# Two-mode squeezed vacuum and the zero-point spin reduction of an antiferromagnet

A Hamiltonian that creates and destroys bosons in pairs has a ground state that contains bosons. For two modes this state can be written in closed form. Applied to each wave vector of an ordered antiferromagnet, it gives the amount by which zero-point motion shortens the sublattice spin.

## 1. Premises and conventions

Let $a$ and $b$ be two boson modes with $[a,a^\dagger]=[b,b^\dagger]=1$, all operators of one mode commuting with all operators of the other. The state $|m,n\rangle$ holds $m$ quanta in mode $a$ and $n$ in mode $b$. The Hamiltonian is

$$H=A\,(a^\dagger a+b^\dagger b)+B\,(ab+a^\dagger b^\dagger),\qquad A>0,\quad B\ \text{real},\quad |B|<A .$$

$A$ and $B$ are energies. The temperature is zero, so the state sought is the ground state.

## 2. Diagonalisation

Introduce new operators with a real parameter $r$, and abbreviate $c=\cosh r$, $s=\sinh r$:

$$\alpha=c\,a+s\,b^\dagger,\qquad \beta=c\,b+s\,a^\dagger .$$

They are again independent bosons:

$$[\alpha,\alpha^\dagger]=c^2-s^2=1,\qquad [\beta,\beta^\dagger]=c^2-s^2=1,$$

$$[\alpha,\beta]=cs\,[a,a^\dagger]+sc\,[b^\dagger,b]=cs-cs=0,\qquad [\alpha,\beta^\dagger]=[\,c\,a+s\,b^\dagger,\;c\,b^\dagger+s\,a\,]=0 .$$

Using $c^2-s^2=1$, the inverse relations are

$$a=c\,\alpha-s\,\beta^\dagger,\qquad b=c\,\beta-s\,\alpha^\dagger .$$

Insert them into the number operators:

$$a^\dagger a=c^2\alpha^\dagger\alpha+s^2\beta\beta^\dagger-cs\,(\alpha\beta+\alpha^\dagger\beta^\dagger),$$

$$b^\dagger b=c^2\beta^\dagger\beta+s^2\alpha\alpha^\dagger-cs\,(\alpha\beta+\alpha^\dagger\beta^\dagger).$$

With $\alpha\alpha^\dagger=\alpha^\dagger\alpha+1$, $\beta\beta^\dagger=\beta^\dagger\beta+1$, $c^2+s^2=\cosh 2r$, $2cs=\sinh 2r$ and $2s^2=\cosh 2r-1$, the sum is

$$a^\dagger a+b^\dagger b=\cosh 2r\,(\alpha^\dagger\alpha+\beta^\dagger\beta+1)-1-\sinh 2r\,(\alpha\beta+\alpha^\dagger\beta^\dagger).$$

The pair term follows in the same way. First,

$$ab=c^2\alpha\beta-cs\,(\alpha\alpha^\dagger+\beta^\dagger\beta)+s^2\alpha^\dagger\beta^\dagger ,$$

and adding the Hermitian conjugate gives

$$ab+a^\dagger b^\dagger=\cosh 2r\,(\alpha\beta+\alpha^\dagger\beta^\dagger)-\sinh 2r\,(\alpha^\dagger\alpha+\beta^\dagger\beta+1).$$

The Hamiltonian is therefore

$$H=(A\cosh 2r-B\sinh 2r)(\alpha^\dagger\alpha+\beta^\dagger\beta+1)-A+(B\cosh 2r-A\sinh 2r)(\alpha\beta+\alpha^\dagger\beta^\dagger).$$

The pair term vanishes when

$$\boxed{\tanh 2r=\frac{B}{A}} .$$

This has a real solution because $|B|<A$. Define $\omega=\sqrt{A^2-B^2}>0$. Then $\cosh 2r=A/\omega$ and $\sinh 2r=B/\omega$, so the first bracket equals $(A^2-B^2)/\omega=\omega$, and

$$H=\omega\,(\alpha^\dagger\alpha+\beta^\dagger\beta)+\omega-A .$$

Both number operators are non-negative and $\omega>0$. The lowest energy is thus $\omega-A$, and it is reached by a state $|\psi\rangle$ with $\alpha|\psi\rangle=\beta|\psi\rangle=0$.

## 3. The ground state in terms of the original quanta

Expand $|\psi\rangle=\sum_{m,n}C_{m,n}|m,n\rangle$ and write $t=\tanh r$. The coefficient of $|m,n\rangle$ in $\alpha|\psi\rangle=0$ gives

$$C_{m+1,n}=-t\,\sqrt{\frac{n}{m+1}}\;C_{m,n-1}\quad(n\ge 1),\qquad C_{m+1,0}=0 .$$

The condition $\beta|\psi\rangle=0$ gives the same relations with the two indices exchanged, in particular $C_{0,n+1}=0$.

Each use of the first relation lowers both indices by one. If $m\neq n$, the chain ends at a coefficient with one index zero and the other positive, which vanishes. If $m=n$, the square root is 1 and the chain ends at $C_{0,0}$:

$$C_{n,n}=(-t)^n\,C_{0,0}.$$

Normalisation requires

$$1=|C_{0,0}|^2\sum_{n=0}^{\infty}t^{2n}=\frac{|C_{0,0}|^2}{1-t^2}=|C_{0,0}|^2\cosh^2 r .$$

Choose the phase so that $C_{0,0}=1/\cosh r$. Since $(a^\dagger b^\dagger)^n|0,0\rangle=n!\,|n,n\rangle$, the series is that of an exponential:

$$\boxed{|\psi\rangle=\frac{1}{\cosh r}\sum_{n=0}^{\infty}(-\tanh r)^n|n,n\rangle=\frac{1}{\cosh r}\,e^{-\tanh r\;a^\dagger b^\dagger}|0,0\rangle}$$

This is the two-mode squeezed vacuum. Every component has equal numbers of quanta in $a$ and $b$.

## 4. One mode alone is thermal

Measurements on mode $a$ alone are described by the density operator obtained by tracing over mode $b$. The states $|n\rangle_b$ that accompany different $|n\rangle_a$ are orthogonal, so the cross terms drop out:

$$\rho_a=\sum_{n=0}^{\infty}p_n\,|n\rangle\langle n|,\qquad p_n=(1-t^2)\,t^{2n}.$$

For $B\neq 0$ set $\theta=-2\ln|\tanh r|>0$. Then $t^{2n}=e^{-\theta n}$ and

$$\rho_a=(1-e^{-\theta})\,e^{-\theta a^\dagger a}.$$

This is the thermal state of an oscillator whose quantum of energy, divided by $k_BT$, is $\theta$. The pair as a whole is in the pure state $|\psi\rangle$ at zero temperature. The mixture in $\rho_a$ comes from the trace over the partner mode. For $B=0$ the mode is in its vacuum.

The mean occupation follows from the geometric distribution:

$$\langle a^\dagger a\rangle=\sum_n n\,p_n=\frac{t^2}{1-t^2}=\sinh^2 r=\frac{\cosh 2r-1}{2},$$

$$\boxed{\langle a^\dagger a\rangle=\langle b^\dagger b\rangle=\frac12\left(\frac{A}{\sqrt{A^2-B^2}}-1\right)}$$

The two occupations agree because each component of $|\psi\rangle$ has equal numbers. The occupation grows without bound as $|B|\to A$.

## 5. From spins to pairs of modes

Consider spins of length $S$, in units of $\hbar$, on a chain ($d=1$), a square lattice ($d=2$) or a simple cubic lattice ($d=3$), with lattice constant 1 and periodic boundaries. Each site has $z=2d$ nearest neighbours. The sites divide into sublattices $\mathcal A$ and $\mathcal B$ of $N$ sites each, so that all neighbours of an $\mathcal A$ site belong to $\mathcal B$. The Hamiltonian is

$$H_s=J\sum_{\langle ij\rangle}\mathbf S_i\cdot\mathbf S_j-h\Big(\sum_{i\in\mathcal A}S_i^z-\sum_{j\in\mathcal B}S_j^z\Big),\qquad J>0 .$$

Each bond is counted once. The staggered field energy $h>0$ selects the direction of order and is taken to zero after $N\to\infty$.

The Holstein–Primakoff representation counts deviations from the Néel arrangement, up on $\mathcal A$ and down on $\mathcal B$:

$$S_i^z=S-a_i^\dagger a_i,\quad S_i^+=\sqrt{2S-a_i^\dagger a_i}\;a_i;\qquad S_j^z=-S+b_j^\dagger b_j,\quad S_j^+=b_j^\dagger\sqrt{2S-b_j^\dagger b_j}.$$

**Premise of linear spin-wave theory:** after normal ordering, terms with more than two boson operators are dropped from $H_s$. The leading term of each square root is its value at zero bosons, $\sqrt{2S}$. Hence

$$S_i^zS_j^z\to -S^2+S\,(a_i^\dagger a_i+b_j^\dagger b_j),\qquad \tfrac12(S_i^+S_j^-+S_i^-S_j^+)\to S\,(a_ib_j+a_i^\dagger b_j^\dagger).$$

Every site takes part in $z$ bonds, so up to a constant

$$H_s\to (JzS+h)\Big(\sum_i a_i^\dagger a_i+\sum_j b_j^\dagger b_j\Big)+JS\sum_{\langle ij\rangle}(a_ib_j+a_i^\dagger b_j^\dagger).$$

Now go to wave vectors, with opposite signs in the two phases:

$$a_i=\frac1{\sqrt N}\sum_{\mathbf k}e^{i\mathbf k\cdot\mathbf r_i}a_{\mathbf k},\qquad b_j=\frac1{\sqrt N}\sum_{\mathbf k}e^{-i\mathbf k\cdot\mathbf r_j}b_{\mathbf k}.$$

Here $\mathbf k$ runs over the $N$ wave vectors of the sublattice Brillouin zone. Put $\mathbf r_j=\mathbf r_i+\boldsymbol\delta$, where $\boldsymbol\delta$ is a vector to a neighbour. The sum over $i$ sets the two wave vectors equal, and

$$\sum_{\langle ij\rangle}a_ib_j=\sum_{\mathbf k}a_{\mathbf k}b_{\mathbf k}\sum_{\boldsymbol\delta}e^{-i\mathbf k\cdot\boldsymbol\delta}=z\sum_{\mathbf k}\gamma_{\mathbf k}\,a_{\mathbf k}b_{\mathbf k},\qquad \gamma_{\mathbf k}=\frac1d\sum_{\mu=1}^{d}\cos k_\mu .$$

With $\eta=h/(JzS)$ the spin Hamiltonian is a sum of independent copies of the two-mode Hamiltonian:

$$A=JzS\,(1+\eta),\qquad B_{\mathbf k}=JzS\,\gamma_{\mathbf k},\qquad \frac{B_{\mathbf k}}{A}=\frac{\gamma_{\mathbf k}}{1+\eta}.$$

Since $|\gamma_{\mathbf k}|\le1$, the condition $|B_{\mathbf k}|<A$ holds for every $\mathbf k$ when $\eta>0$. At $\eta=0$ it fails at $\mathbf k=0$, which is why the field is kept until the sum has become an integral.

## 6. The spin reduction

The ground state is a product of two-mode squeezed vacua, one for each $\mathbf k$. In it $\langle a_{\mathbf k}^\dagger a_{\mathbf q}\rangle=0$ for $\mathbf k\ne\mathbf q$, because each factor contains equal numbers of $a$ and $b$ quanta. On sublattice $\mathcal A$ this gives

$$\langle S_i^z\rangle=S-\delta S,\qquad \delta S=\frac1N\sum_{\mathbf k}\langle a_{\mathbf k}^\dagger a_{\mathbf k}\rangle .$$

For $N\to\infty$ the sum becomes an average over the sublattice zone. A shift of $\mathbf k$ by $\mathbf Q=(\pi,\dots,\pi)$ reverses $\gamma_{\mathbf k}$ and leaves $\gamma_{\mathbf k}^2$ unchanged, so the average may be taken over the full cube $-\pi<k_\mu<\pi$. As $\eta$ decreases to zero the integrand rises monotonically, and the monotone convergence theorem allows the limit under the integral:

$$\boxed{\delta S=\frac12\,(I_d-1),\qquad I_d=\int\frac{d^dk}{(2\pi)^d}\,\frac{1}{\sqrt{1-\gamma_{\mathbf k}^2}}}$$

The integrand is singular where $|\gamma_{\mathbf k}|=1$, that is at $\mathbf k=0$ and $\mathbf k=\mathbf Q$. Near $\mathbf k=0$, $\gamma_{\mathbf k}=1-k^2/(2d)+\dots$, so the integrand approaches $\sqrt d/k$. The behaviour around $\mathbf Q$ is the same. With the volume element proportional to $k^{d-1}dk$, the integral converges for $d=2$ and $d=3$ and diverges logarithmically for $d=1$.

In what follows $K(m)=\int_0^{\pi/2}d\varphi\,(1-m\sin^2\varphi)^{-1/2}$ is the complete elliptic integral with parameter $m$.

### Chain

At finite $\eta$ the average over $k$ is $(2/\pi)K(m)$ with $m=(1+\eta)^{-2}$. As $m\to1$ from below, $K(m)-\tfrac12\ln[16/(1-m)]\to0$, and $1-m\to2\eta$ to leading order. Therefore

$$\delta S=\frac{K(m)}{\pi}-\frac12\;\to\;\frac1{2\pi}\ln\frac{8}{\eta}-\frac12\qquad(\eta\to0^+).$$

Whatever the value of $S$, this exceeds $S$ at small enough $\eta$. The quadratic theory gives no ordered moment for the chain in zero field.

### Square lattice

Set $u=(k_x+k_y)/2$ and $v=(k_x-k_y)/2$. Then $\gamma_{\mathbf k}=\cos u\cos v$, and the average over $k_x,k_y$ becomes an independent average over full periods of $u$ and $v$. Use

$$\frac1{\sqrt{1-x}}=\sum_{n=0}^\infty q_n x^n,\qquad q_n=\frac{1}{4^n}\binom{2n}{n},$$

and the fact that $\cos^{2n}u$ has the average $q_n$. All terms are positive, so the series may be averaged term by term:

$$I_2=\sum_{n=0}^\infty q_n^3={}_3F_2\!\left(\tfrac12,\tfrac12,\tfrac12;1,1;1\right).$$

Watson's theorem sums ${}_3F_2(a,b,c;\tfrac{a+b+1}{2},2c;1)$ when $\mathrm{Re}(2c-a-b)>-1$. Here $a=b=c=\tfrac12$, which satisfies the condition, and the theorem yields

$$I_2=\frac{\pi}{\Gamma(3/4)^4},\qquad \delta S=\frac12\left(\frac{\pi}{\Gamma(3/4)^4}-1\right).$$

### Simple cubic lattice

Fix $\sigma=\cos k_2+\cos k_3$ with $|\sigma|<2$, and substitute $x=\cos k_1$. The average over $k_1$ is

$$\frac3\pi\int_{-1}^{1}\frac{dx}{\sqrt{(3-\sigma-x)(1-x)(x+1)(x+3+\sigma)}}=\frac{6}{\pi\sqrt{16-\sigma^2}}\,K\!\left(\frac{12}{16-\sigma^2}\right),$$

by Legendre's reduction for an integral between the two middle roots of a quartic. As for the square lattice, $\sigma=2p$ with $p=\cos u\cos v$. The result depends on $p^2$, so a quarter period in each angle suffices:

$$I_3=\frac{12}{\pi^3}\int_0^{\pi/2}\!\!du\int_0^{\pi/2}\!\!dv\;\frac{1}{\sqrt{4-p^2}}\,K\!\left(\frac{3}{4-p^2}\right).$$

At fixed $v$ take $p$ as the variable in place of $u$, with $|dp|=\sqrt{\cos^2v-p^2}\,du$. The remaining integral over $v$ follows from $\sin v=\sqrt{1-p^2}\,\sin\varphi$:

$$\int_0^{\arccos p}\frac{dv}{\sqrt{\cos^2v-p^2}}=K(1-p^2).$$

Finally put $p=\sin x$ and apply $K(m)=(1-m)^{-1/2}K\big({-m}/(1-m)\big)$ to both elliptic integrals:

$$I_3=\frac{12}{\pi^3}\int_0^{\pi/2}\frac{dx}{\sin x}\;K\!\left(1-\frac1{\sin^2x}\right)K\!\left(-\frac{3}{\cos^2x}\right).$$

The three cases in zero field are:

| Lattice | $I_d$ | $\delta S$ |
|---|---|---|
| Chain | diverges | diverges logarithmically |
| Square | 1.393 | 0.197 |
| Simple cubic | 1.157 | 0.078 |

Within linear spin-wave theory $\delta S$ depends on the lattice and not on $S$ or $J$, since both cancel in $B_{\mathbf k}/A$ at $\eta=0$.

The curve for the chain keeps rising as the staggered field is lowered and crosses the full spin $S=1/2$, while that for the square lattice levels off towards 0.197. Plotted is $\delta S$ in linear spin-wave theory against $\eta=h/(JzS)$, the only parameter on which it depends for a given lattice. At small $\eta$ the chain follows its logarithmic form, which falls below the full result as $\eta$ grows.

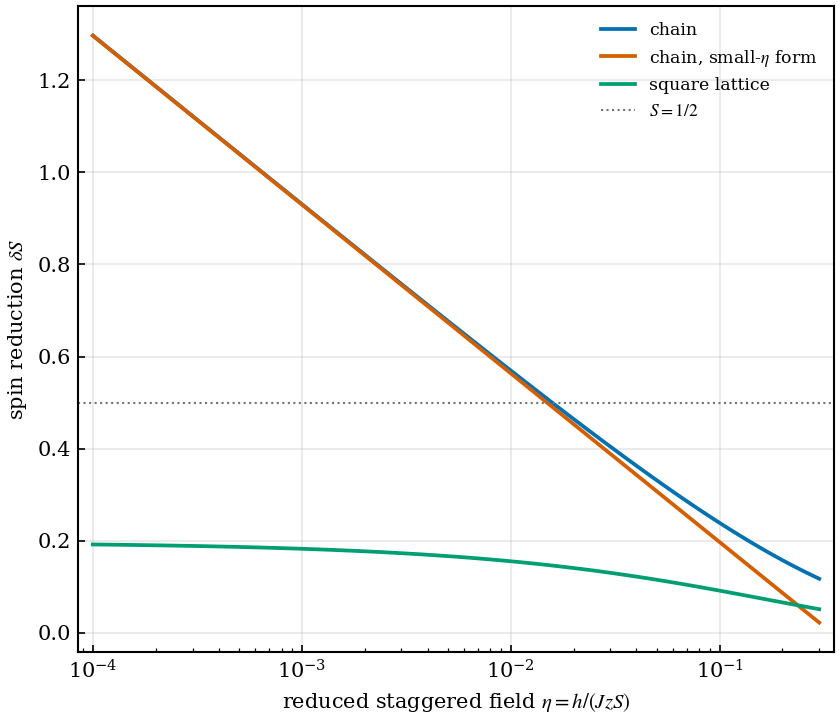

## 7. Numerical illustration: a square-lattice model for La₂CuO₄

As a model for La₂CuO₄, assume spins $S=1/2$ on a single square lattice with nearest-neighbour exchange and an assumed coupling $J=$ 100 meV. The staggered field is zero, taken as the limit above. The numbers below belong to this model.

**One pair of modes.** Take $\mathbf k=(\pi/2,0)$, for which $\gamma_{\mathbf k}=1/2$.

- The coefficients are $A=JzS=$ 200 meV and $B_{\mathbf k}=$ 100 meV.
- The excitation energy is $\omega=\sqrt{A^2-B_{\mathbf k}^2}=$ 173 meV.
- The squeezing parameter is $r=\tfrac12\,\mathrm{artanh}(1/2)=$ 0.275.
- The probability of finding no quanta is $p_0=1/\cosh^2r=$ 0.928, and the mean occupation is 0.0774.
- The thermal parameter is $\theta=-2\ln\tanh r=$ 2.63.

**All modes.** Averaging the occupation over the zone gives the square-lattice result

$$\delta S=\frac12\left(\frac{\pi}{\Gamma(3/4)^4}-1\right)=0.197.$$

The sublattice spin is $S-\delta S=$ 0.303. Zero-point motion thus removes 39.3 % of the Néel value $S=1/2$ in this model.